# Active mode locking of an erbium fibre ring at 10 GHz: the acousto-optic factor of two

## Statement

**Conventions.** $A(t)$ is the field envelope, with $t$ measured from a loss minimum. Its components $e^{-i\omega t}$ have $\omega$ measured from the centre of the gain line. The gain $g$ and the loss $l$ are exponents of the field, not of the power, for one round trip. $\Omega_g$ is the half width at half maximum of the gain exponent, as an angular frequency. $\omega_m$ is the angular frequency **at which the loss varies**, and $\omega_d=2\pi f_d$ is that of the electrical drive.

**Amplitude (AM) locking.** For a loss exponent $M(1-\cos\omega_m t)$, the envelope changes per round trip by the action of

$$\hat L=g-l+D_g\frac{d^2}{dt^2}-M_s t^2,\qquad D_g=\frac{g}{\Omega_g^2},\qquad M_s=\frac{M\omega_m^2}{2}.$$

Its modes are Hermite-Gaussians with

$$\tau^4=\frac{D_g}{M_s},\qquad g-l=(2n+1)\sqrt{D_gM_s}\quad\text{at the threshold of mode } n.$$

The mode $n=0$ has an intensity width (FWHM) of $2\sqrt{\ln 2}\,\tau$ = 1.665 $\tau$ and a time-bandwidth product of $2\ln2/\pi$ = 0.441.

**Acousto-optic modulator.** If a standing acoustic wave diffracts light out of the ring, then

$$\omega_m=2\omega_d .$$

**Phase (FM) locking.** For a phase modulator, $M_s$ is imaginary. There are two solutions with opposite chirp, each with time-bandwidth product $2\sqrt2\,\ln2/\pi$ = 0.624.

**Premises.** The gain is constant in time over a modulation period. Dispersion and the Kerr effect are left out. The exponents of the elements are added and their commutators dropped. The gain line is expanded to second order in $\omega/\Omega_g$ and the modulation to second order in $\omega_m t$.

**Model ring.** The drive frequency is $f_d$ = 5 GHz, the round-trip time $T_R$ = 100 ns and the average output power 10 mW. A photodiode reads a pulse rate of 10 GHz. The following parameters are assumed: $l$ = 0.4, $\Omega_g/2\pi$ = 1500 GHz, and a peak coupling phase $\theta$ = 0.6 in the modulator. Every loss minimum is taken to carry one pulse, all pulses being equal. The result is a pulse width of **3.74 ps**.

## Wrong attempt

**This calculation is wrong, and so is its answer.**

The modulator leaves the field unattenuated at its best moment, and its loss exponent rises to $\theta^2/2$ at its worst. A swing of $2M$ therefore gives $M=\theta^2/4$ = 0.0900. The generator runs at $f_d$, so the loss is written as

$$a(t)=M(1-\cos\omega_d t).\tag{W}$$

Its curvature gives $M_s=M\omega_d^2/2$. With the gain at the threshold of the lowest mode, $\tau=(D_g/M_s)^{1/4}$ is 3.17 ps.

**Wrong answer:** pulses of 5.29 ps, at a rate of 5 GHz.

## Symptom

Line (W) has one minimum per drive period, which puts the pulses 200 ps apart. The photodiode reading puts them 100 ps apart. The attempt thus predicts 500 pulses in the ring, where the reading requires 1000.

## Faulty line

The fault is (W). Half a drive period after $t=0$, it gives the largest loss, $2M$. At that moment the acoustic standing wave passes through zero again, so there is no index grating and no light is diffracted. The sign of the grating reverses between the two halves of the period, but the diffracted power depends on its square.

The value $M=\theta^2/4$ is sound. The error is the frequency assigned to it.

## Mended derivation

### 1. The modulator

Let the light enter at the Bragg angle, with the undiffracted beam staying in the ring. The grating is uniform across the beam and does not change during the transit of the light. Its coupling phase is $\theta\sin\omega_d t$, and the undiffracted field is multiplied by $\cos(\theta\sin\omega_d t)$. To second order in $\theta$, the loss exponent is

$$a(t)=-\ln\cos(\theta\sin\omega_d t)=\frac{\theta^2}{2}\sin^2\omega_d t=\frac{\theta^2}{4}\left(1-\cos2\omega_d t\right).$$

Comparison with $M(1-\cos\omega_m t)$ gives

$$M=\frac{\theta^2}{4},\qquad \omega_m=2\omega_d,\qquad M_s=\frac{M(2\omega_d)^2}{2}=\frac{\theta^2\omega_d^2}{2}.$$

The Fourier component of this loss at $\omega_d$ itself vanishes. The same $M_s$ follows from the curvature of $-\ln\cos(\theta\sin\omega_d t)$ at $t=0$ without the expansion in $\theta$.

The loss of the modulator is back at zero after half a drive period, 100 ps, just where line (W) reaches its maximum. Plotted over this half period are the unexpanded exponent $-\ln\cos(\theta\sin\omega_d t)$ and line (W), both for $\theta$ = 0.6 and $f_d$ = 5 GHz.

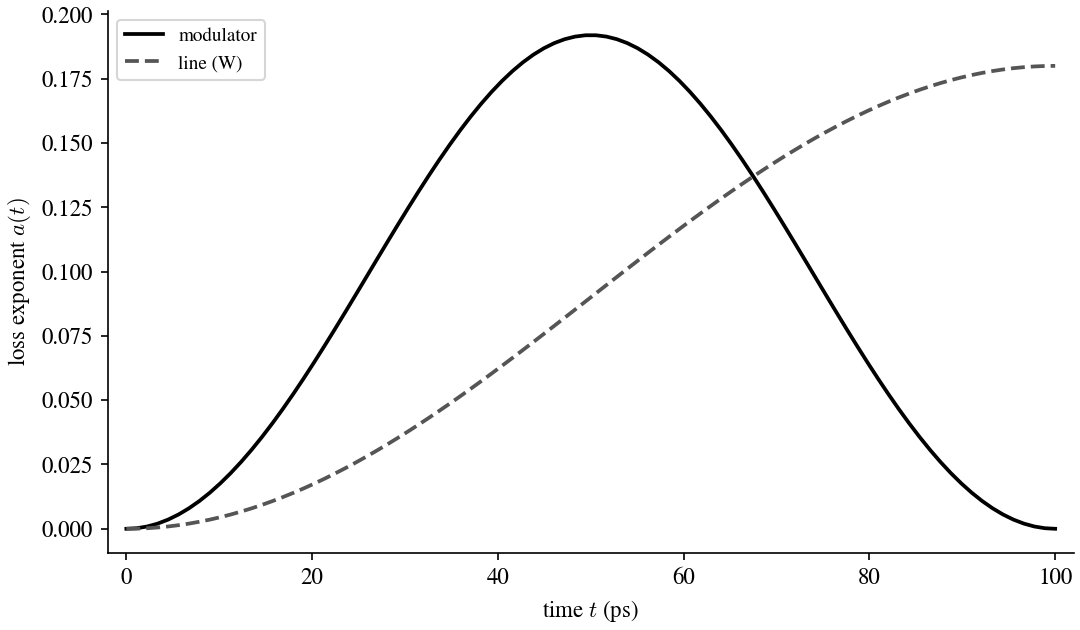

Harmonic locking requires a whole number $N$ of loss periods per round trip:

$$N=2f_dT_R .$$

Here $N$ = 1000, in agreement with the pulse rate that was read.

### 2. The operator

The gain exponent $g/(1+\omega^2/\Omega_g^2)$ becomes $g-g\omega^2/\Omega_g^2$ to second order. Since $d^2/dt^2$ multiplies $e^{-i\omega t}$ by $-\omega^2$, the second term is $D_g\,d^2/dt^2$. The loss near its minimum is $M\omega_m^2t^2/2=M_st^2$. Adding the constant loss $l$ gives $\hat L$.

### 3. Its modes

Put $u=t/\tau$ with $\tau^4=D_g/M_s$. Both $D_g/\tau^2$ and $M_s\tau^2$ then equal $\sqrt{D_gM_s}$, so

$$\hat L=g-l+\sqrt{D_gM_s}\left(\frac{d^2}{du^2}-u^2\right).$$

Take $\psi_n=H_n(u)e^{-u^2/2}$. Two differentiations and Hermite's equation $H_n''-2uH_n'+2nH_n=0$ give

$$\psi_n''=\left(H_n''-2uH_n'+(u^2-1)H_n\right)e^{-u^2/2}=(u^2-2n-1)\psi_n .$$

Hence

$$\hat L\psi_n=\lambda_n\psi_n,\qquad \lambda_n=g-l-(2n+1)\sqrt{D_gM_s}.$$

Setting $\lambda_n=0$ gives the thresholds. In the steady state of the lowest mode $\lambda_0=0$, and therefore $\lambda_n=-2n\sqrt{D_gM_s}$. At this gain the higher modes decay.

The intensity of the lowest mode is proportional to $e^{-t^2/\tau^2}$. It falls to one half at $t=\pm\sqrt{\ln2}\,\tau$, which gives the stated width. The spectral power is proportional to $e^{-\omega^2\tau^2}$, with a full width of $\sqrt{\ln2}/(\pi\tau)$ in ordinary frequency. The product of the two widths is $2\ln2/\pi$.

### 4. The gain

Because $D_g$ contains $g$, the threshold of the lowest mode is an equation for $g$:

$$g-l=\kappa\sqrt g,\qquad \kappa=\frac{\sqrt{M_s}}{\Omega_g}.$$

It is quadratic in $\sqrt g$, and its positive root gives

$$g=\left(\frac{\kappa+\sqrt{\kappa^2+4l}}{2}\right)^2 .$$

For the model ring $g-l$ = 8.95 × 10⁻⁴, $\tau$ = 2.25 ps and the FWHM is 3.74 ps.

### 5. The parabola tested

The full loss $M(1-\cos\omega_mt)$ couples field components spaced by $\omega_m$. In the basis $e^{-ik\omega_mt}$, the operator $-D_g\,d^2/dt^2+M(1-\cos\omega_mt)$ has the elements

$$K_{kk}=D_g\omega_m^2k^2+M,\qquad K_{k,k\pm1}=-\frac M2 .$$

Diagonalised for $k$ from −60 to 60 at the gain found above, its lowest eigenvalue lies 0.12 % below $\sqrt{D_gM_s}$. For the model ring, the parabola therefore reproduces the excess gain to this accuracy.

### 6. Phase modulation

Let a phase modulator multiply the field by $e^{i\Delta\cos\omega_mt}$, with its phase linear in the drive. Here $\omega_m$ is the drive frequency itself, without doubling. Expansion about the two extremes of the phase, with $t$ measured from the extreme in question, gives

$$M_s=\pm iS,\qquad S=\frac{\Delta\,\omega_m^2}{2},$$

apart from a constant phase. Insert $A=e^{-qt^2/2}$ into the operator. The terms in $t^2$ cancel if $D_gq^2=\pm iS$. The root that decays for large $|t|$ is

$$q=\sqrt{\frac{S}{D_g}}\;\frac{1\pm i}{\sqrt2}.$$

The imaginary part of $q$ is a chirp, with opposite signs at the two extremes. The real part of the eigenvalue is $g-l-\sqrt{D_gS/2}$ for both, so the two solutions have the same threshold.

The intensity is $e^{-t^2\,\mathrm{Re}\,q}$, and the spectral power is proportional to $e^{-\omega^2\,\mathrm{Re}(1/q)}$, where $\mathrm{Re}(1/q)=\mathrm{Re}\,q/|q|^2$. The product of their full widths, with the spectral one in ordinary frequency, is

$$\Delta t\,\Delta\nu=\frac{2\ln2}{\pi}\,\frac{|q|}{\mathrm{Re}\,q}=\frac{2\sqrt2\,\ln2}{\pi}.$$

## Size of the error

Using $\omega_d$ in place of $2\omega_d$ makes $M_s$ four times too small. With the subscript $w$ for the wrong attempt,

$$\frac{\tau_w}{\tau}=\sqrt2\left(\frac{g_w}{g}\right)^{1/4},\qquad
\frac{g_w-l}{g-l}=\frac12\left(\frac{g_w}{g}\right)^{1/2}.$$

The gain ratio $g_w/g$ is 0.99888, so the width error is $\sqrt2$ to within one part in a thousand.

The energy per pulse is the average power divided by the pulse rate. Since $\int e^{-t^2/\tau^2}dt=\sqrt\pi\,\tau$, the peak power is that energy divided by $\sqrt\pi\,\tau$.

| Quantity in the model ring | Wrong attempt | Mended |
|---|---:|---:|
| Pulse rate (GHz) | 5 | 10.0 |
| Intensity FWHM (ps) | 5.29 | 3.74 |
| Excess gain $g-l$ | 4.47 × 10⁻⁴ | 8.95 × 10⁻⁴ |
| Energy per output pulse (pJ) | 2.00 | 1.00 |
| Peak output power (mW) | 355 | 251 |

The slip makes the pulse 41.4 % too long, halves the pulse rate and doubles the energy per pulse. The predicted peak power is too high by 41.5 %, because the doubled energy outweighs the longer pulse.